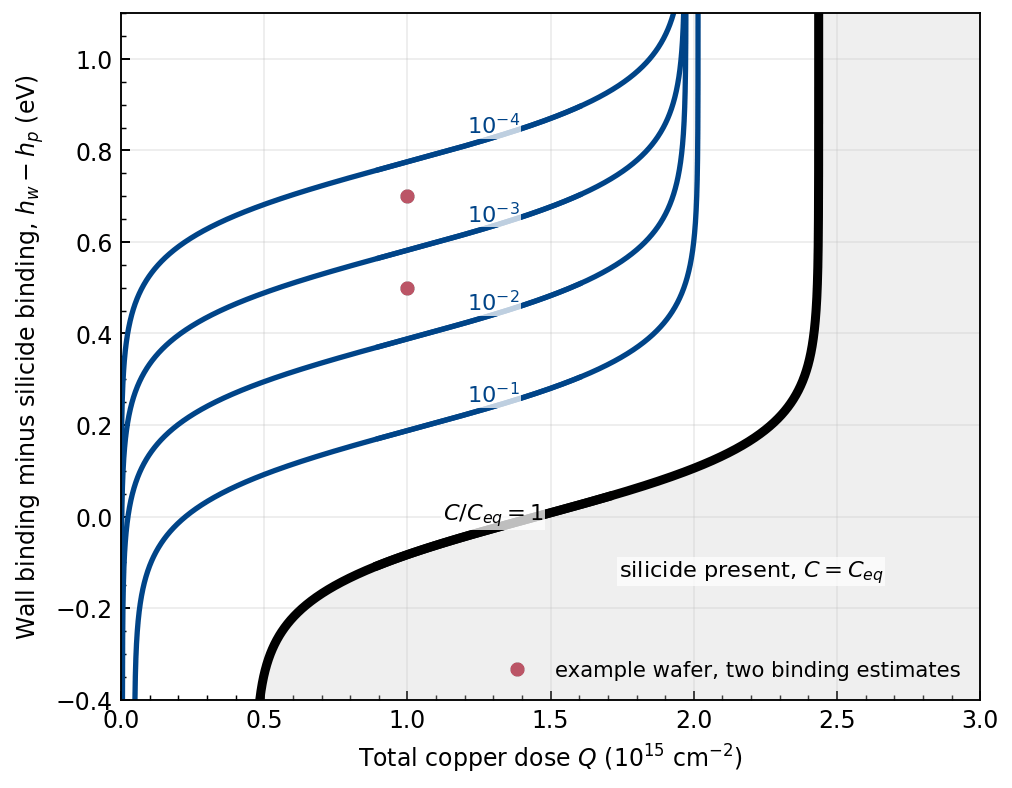

Copper in a silicon wafer, shared at equilibrium between solution and the walls of small cavities. The contours give dissolved copper $C$ relative to $C_{eq}$, the solubility set by copper silicide. Temperature is on neither axis, yet it must be in here somewhere.

Going up the vertical line at dose 1.0, the blue curves come at nearly even steps. The step from the black curve to the lowest blue one is wider, though it is also one decade.

Even steps first. The model has identical, independent wall sites, a fraction $\theta$ of them filled:

$$\frac{C}{C_{eq}}=\frac{\theta}{1-\theta}\,e^{-(h_w-h_p)/kT}$$

Here $h_w$ and $h_p$ are the energies needed to bring a copper atom into solution from a wall and from silicide. High on the map almost all the copper sits on the walls, so at fixed dose $\theta$ hardly changes from curve to curve. Each decade then costs $kT\ln 10$. From $10^{-2}$ to $10^{-4}$ I read 0.39 eV:

$$kT\approx\frac{0.39}{2\ln 10}\approx 0.085\ \text{eV},\qquad T\approx 990\ \text{K}$$

The calculation was run at 973 K, so the spacing works as a thermometer.

Now the wide step. Guess: near $C_{eq}$ the wafer itself dissolves a noticeable share of the dose, leaving the walls emptier. The top of the figure lets me check. There the walls are full, and the black curve stands at 2.44. The $10^{-2}$ curve, with next to nothing dissolved, stands at 1.97. So the walls have 1.97 sites and the wafer dissolves about 0.47 at $C_{eq}$, all in $10^{15}$ cm⁻².

Back to dose 1.0:

| curve | dissolved | on walls | empty sites | filled/empty |
|---|---|---|---|---|
| black | 0.47 | 0.53 | 1.44 | 0.37 |
| $10^{-1}$ | 0.05 | 0.95 | 1.02 | 0.93 |

The predicted step is

$$0.085\,\left[\ln 10+\ln\frac{0.93}{0.37}\right]\approx 0.27\ \text{eV}$$

Reading the two crossings on the dose 1.0 line, one below zero and one above, I get the same separation within reading error. The guess holds: the extra width is copper that stayed in solution.

Note for later: take the temperature from the upper curves only. The bottom step, read as a plain decade, would make the wafer look several hundred kelvin too hot.

The same ruler prices the red dots. They mark one wafer with two estimates of the binding difference, about one blue step apart. That uncertainty in energy is therefore worth roughly a factor of ten in dissolved copper.